Temperature law for multiphonon decay of an adsorbate vibration

A stretch vibration of an adsorbate, such as Si–D on Si(100), can lose one quantum by creating p lower-energy quanta in a bath of lattice and surface modes. If the bath is warm, its modes already hold quanta. These stimulate the decay, and they also feed the reverse process, in which p bath quanta merge into one stretch quantum. For a harmonic stretch that is weakly coupled to the bath, the energy relaxation rate γ then follows

γ(T)/γ(0) = ∏(1 + nᵢ) − ∏nᵢ,  with nᵢ = 1/[exp(ħωᵢ/kT) − 1].

The products run over the p modes of the channel, k is Boltzmann's constant, and energy conservation requires ω₁ + … + ωₚ = Ω, the stretch frequency. For p modes of equal frequency the law reads (1 + n)ᵖ − nᵖ.

The law is derived below twice, first from transition rates and then from equations of motion.

1. Model and conventions

The rate γ refers to energy: if the stretch is prepared with two different mean energies, the difference between them decays as exp(−γt). The lifetime is 1/γ, and the vibrational amplitude decays at γ/2.

Let b remove one quantum from the stretch. Sort the bath modes into p separate families, where family i contains modes with frequencies near ωᵢ. A set s takes one mode from each family, and the operator

Bₛ = a₁a₂…aₚ

removes one quantum from each mode of the set. The sum of the frequencies in the set is ωₛ. The Hamiltonian is

H = ħΩ b†b + Σ ħω a†a + Σₛ (gₛ b†Bₛ + gₛ* b Bₛ†).

The last sum exchanges one stretch quantum for p bath quanta. The strength of the channel is collected in

J(ω) = Σₛ |gₛ|² δ(ω − ωₛ).

Shared premises:
• The bath modes are harmonic, independent and held at temperature T.
• The sets are so dense that J is a smooth function near Ω.
• Each family is narrow enough for all its modes to be given the same occupation nᵢ.
• J and all frequencies are independent of temperature.
• The channel considered is the one path by which the stretch relaxes.

Two abbreviations are used throughout:

A = ∏(1 + nᵢ) for emission, C = ∏nᵢ for absorption.

2. First derivation: transition rates and a ladder of levels

Step 1: matrix elements. Let the stretch hold N quanta and the bath modes of a set hold mᵢ quanta. For decay, the squared matrix element is

|gₛ|² N ∏(mᵢ + 1).

For the reverse process, which takes the stretch from N to N + 1, it is

|gₛ|² (N + 1) ∏mᵢ.

Step 2: thermal averages. With x = exp(−ħω/kT), a bath mode holds m quanta with probability (1 − x)xᵐ. Summing over m gives

⟨m + 1⟩ = 1/(1 − x) = 1 + n,
⟨m⟩ = x/(1 − x) = n.

The modes of a set are distinct and independent, so the average of each product is the product of the averages. Decay acquires the factor A and excitation the factor C.

Step 3: golden rule. The rate from an initial state is 2π/ħ times the sum of squared matrix elements with an energy delta function. Since δ(ħΩ − ħωₛ) = δ(Ω − ωₛ)/ħ, the rates are

N → N − 1: κ A N,
N → N + 1: κ C (N + 1),

with κ = 2πJ(Ω)/ħ².

Step 4: balance of populations. Let P(N) be the probability of level N. Gains and losses give

dP(N)/dt = κ[A(N + 1)P(N + 1) + C N P(N − 1) − A N P(N) − C(N + 1)P(N)].

Multiply by N and sum over all levels. Each downward jump lowers N by one and each upward jump raises it by one, so

d⟨N⟩/dt = −κA⟨N⟩ + κC(⟨N⟩ + 1) = −κ(A − C)⟨N⟩ + κC.

Step 5: read off the rate. The constant term κC is the same for every preparation of the stretch. It cancels in the difference between two preparations, which therefore decays exponentially at

γ = κ(A − C).

At T = 0 every nᵢ vanishes, so A = 1, C = 0 and γ(0) = κ. Division gives

γ(T)/γ(0) = A − C = ∏(1 + nᵢ) − ∏nᵢ.

Check on the final state. Setting d⟨N⟩/dt = 0 gives ⟨N⟩ = C/(A − C) = 1/(A/C − 1). Because (1 + nᵢ)/nᵢ = exp(ħωᵢ/kT) and the frequencies add up to Ω, the ratio A/C equals exp(ħΩ/kT). The stretch thus settles at its own Bose occupation at the bath temperature.

3. Second derivation: equations of motion and the bath's response

This route uses neither transition rates nor level populations. It follows the operator b in time and asks how the bath reacts to it.

Step 1: equations of motion. The Heisenberg equation iħ dX/dt = [X, H] gives

iħ db/dt = ħΩ b + Σₛ gₛBₛ,
iħ dBₛ/dt = ħωₛBₛ + Σₛ' gₛ'* b [Bₛ, Bₛ'†].

Step 2: linear response. To lowest order in the coupling, replace each commutator by its thermal mean. For two different sets the mean vanishes, because BₛBₛ'† then changes the occupation of at least one mode. For the same set call the mean M:

M = ⟨BₛBₛ†⟩ − ⟨Bₛ†Bₛ⟩.

The second equation becomes iħ dBₛ/dt = ħωₛBₛ + gₛ*M b. The bath thus responds to the stretch in proportion to M.

Step 3: value of M. For one mode, the cyclic property of the trace with the weight exp(−H₀/kT), H₀ being the bath Hamiltonian, gives

⟨aa†⟩ = exp(ħω/kT) ⟨a†a⟩.

The commutator [a, a†] = 1 gives ⟨aa†⟩ = 1 + ⟨a†a⟩. Together they fix ⟨a†a⟩ = n and ⟨aa†⟩ = 1 + n. Independent modes factorise, hence

M = ∏(1 + nᵢ) − ∏nᵢ.

Step 4: eliminate the bath. Solve for Bₛ(t) and insert it in the equation for b. The solution has the form

b(t) = exp(−iΩt) u(t) b(0) + ξ(t),

where ξ is linear in the initial bath operators Bₛ(0), and u(0) = 1. The function u obeys

du/dt = −(M/ħ²) ∫₀ᵗ dt' u(t') ∫dω J(ω) exp[−i(ω − Ω)(t − t')].

Step 5: choose a band shape. Take a Lorentzian of half width W centred on the stretch,

J(ω) = J₀W²/[(ω − Ω)² + W²],

and extend the frequency integral over the whole real axis. The inner integral is then πJ₀W exp[−W(t − t')]. With κ = 2πJ₀/ħ²,

du/dt = −(κMW/2) ∫₀ᵗ dt' exp[−W(t − t')] u(t').

Differentiating once more turns this into

d²u/dt² + W du/dt + (κMW/2) u = 0,  u(0) = 1, du/dt(0) = 0.

Step 6: solve. Inserting exp(−rt) gives r² − Wr + κMW/2 = 0, with the roots

r₁ = (W/2)[1 − √(1 − 2κM/W)],
r₂ = (W/2)[1 + √(1 − 2κM/W)].

The initial conditions select

u = [r₂ exp(−r₁t) − r₁ exp(−r₂t)]/(r₂ − r₁).

Weak coupling means κM/W → 0. In this limit r₁/r₂ → 0, so the second exponential loses its weight, and 2r₁/(κM) → 1. The amplitude decays at κM/2.

Step 7: from amplitude to energy. Stretch and bath start uncorrelated and ⟨Bₛ(0)⟩ = 0, so the cross terms vanish:

⟨b†b⟩(t) = |u(t)|² ⟨b†b⟩(0) + ⟨ξ†ξ⟩(t).

The last term does not depend on how the stretch was prepared. The energy difference between two preparations therefore decays as |u|² = exp(−κMt), which means γ = κM. At T = 0, M = 1 and γ(0) = κ. Hence

γ(T)/γ(0) = M = ∏(1 + nᵢ) − ∏nᵢ.

Since J(Ω) = J₀ for the Lorentzian, κ is the same in both derivations. They agree in the absolute rate as well as in the ratio.

4. What the law implies

Growth with temperature. The difference of products can be rewritten as a sum of non-negative terms. For p = 2 and p = 3,

A − C = 1 + n₁ + n₂,
A − C = (1 + n₂)(1 + n₃) + n₁(1 + n₃) + n₁n₂.

In both cases the rate rises with temperature from its zero-point value. For p = 1 the difference is 1, and the energy relaxation rate does not depend on temperature.

Compact form. Writing 1 + n = exp(θ/2)/[2 sinh(θ/2)] and n = exp(−θ/2)/[2 sinh(θ/2)], with θ = ħω/kT, gives

γ(T)/γ(0) = 2 sinh(ħΩ/2kT) / ∏[2 sinh(ħωᵢ/2kT)].

High-temperature limit. When kT is large compared with ħΩ, each sinh may be replaced by its argument:

γ(T)/γ(0) → ħΩ (kT)ᵖ⁻¹ / ∏(ħωᵢ).

The power is p − 1, although A and C each grow as Tᵖ. Their leading terms cancel.

Several quanta in one mode. Suppose each set consists of a single mode that takes up all p quanta. The thermal averages of the squared matrix elements are then p!(1 + n)ᵖ for emission and p! nᵖ for absorption. The factor p! also appears at T = 0, so it drops out of the ratio, which remains (1 + n)ᵖ − nᵖ.

5. Worked example: a model of Si–D on Si(100)

Take a model stretch with an assumed wavenumber of 1500 cm⁻¹ and an assumed zero-temperature lifetime of 200 ps. Three decay channels are compared, each taken as the sole channel. The choice of channels is also an assumption of the model.

Channel a: two bath modes at the transverse optical wavenumber of silicon, 517 cm⁻¹ (compiled value, Ioffe Institute, 300 K), and a third mode that takes the balance, 466 cm⁻¹.
Channel b: three equal modes at 500 cm⁻¹.
Channel c: four equal modes at 375 cm⁻¹.

To convert a wavenumber ν into the exponent of the Bose function, use ħω/kT = hcν/kT, where c is the speed of light.

Step 1: occupations. At 300 K the two kinds of mode in channel a have n = 0.0914 and n = 0.120. At 600 K they have n = 0.407 and n = 0.486.

Step 2: products for channel a at 600 K. Emission gives A = 2.94 and absorption gives C = 0.0807. The rate ratio is A − C = 2.86.

Step 3: repeat for each temperature and channel.

γ(T)/γ(0):
300 K: channel a 1.33; channel b 1.33; channel c 2.06
450 K: channel a 1.96; channel b 1.95; channel c 4.17
600 K: channel a 2.86; channel b 2.85; channel c 7.86

Step 4: lifetimes. Divide the zero-temperature lifetime by the ratio. For channel a this gives 150 ps at 300 K, 102 ps at 450 K and 69.9 ps at 600 K.

Channels a and b agree within one percent at all three temperatures. In this model, a modest spread of the three frequencies at fixed sum matters little. The number of quanta matters more: channel c has the larger ratio at each temperature.

The plot below shows γ(T)/γ(0) against temperature for the three channels, with the stretch wavenumber fixed at 1500 cm⁻¹ and the bath modes at the wavenumbers listed above. The curves for channels a and b nearly coincide, while the curve for channel c pulls away from them as the temperature rises.

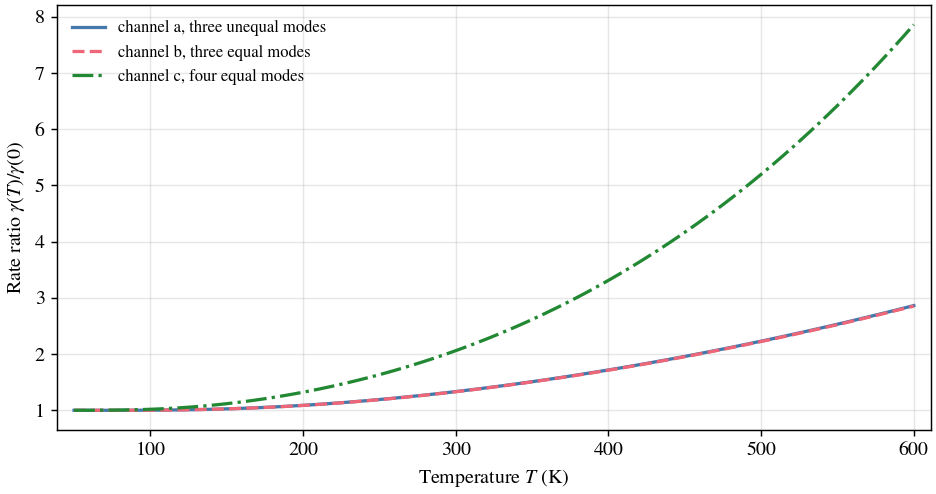

This suggests a test that does not need γ(0). Divide the rate at 600 K by the rate at 300 K. The model gives 2.15 for three equal modes and 3.81 for four. A pair of lifetimes at two temperatures can therefore distinguish these two channels within the model. All these results belong to the model, since they rest on the assumed stretch wavenumber and channels.

6. What each route assumes

Both routes use the shared premises of section 1, a harmonic stretch and weak coupling. They use them differently.

The transition-rate route assumes:
• The golden rule holds: the broadening of the levels is small compared with the frequency range over which J changes.
• Populations alone describe the stretch, so phase relations between its levels do not enter the balance.
• The squared matrix elements grow as N and N + 1 up the ladder, and all steps have the same energy. This is where the harmonic stretch enters.

The equation-of-motion route assumes:
• The bath commutator may be replaced by its thermal mean.
• Stretch and bath are uncorrelated at the start.
• The channel has a Lorentzian strength centred on Ω, with the frequency integral extended over the real axis, and κM/W → 0.
• The free stretch obeys a linear equation of motion. This is the same harmonic premise in another form.

The harmonic premise decides the sign between the products. Suppose instead that the stretch has two levels, with upper population P. Then

dP/dt = −κA P + κC(1 − P) = −κ(A + C)P + κC,

and the relaxation rate relative to T = 0 is A + C. For channel a at 600 K this would be 3.02 in place of 2.86. The minus sign of the harmonic law comes from the ladder: absorption from level N grows as N + 1, and the part proportional to N offsets some of the emission.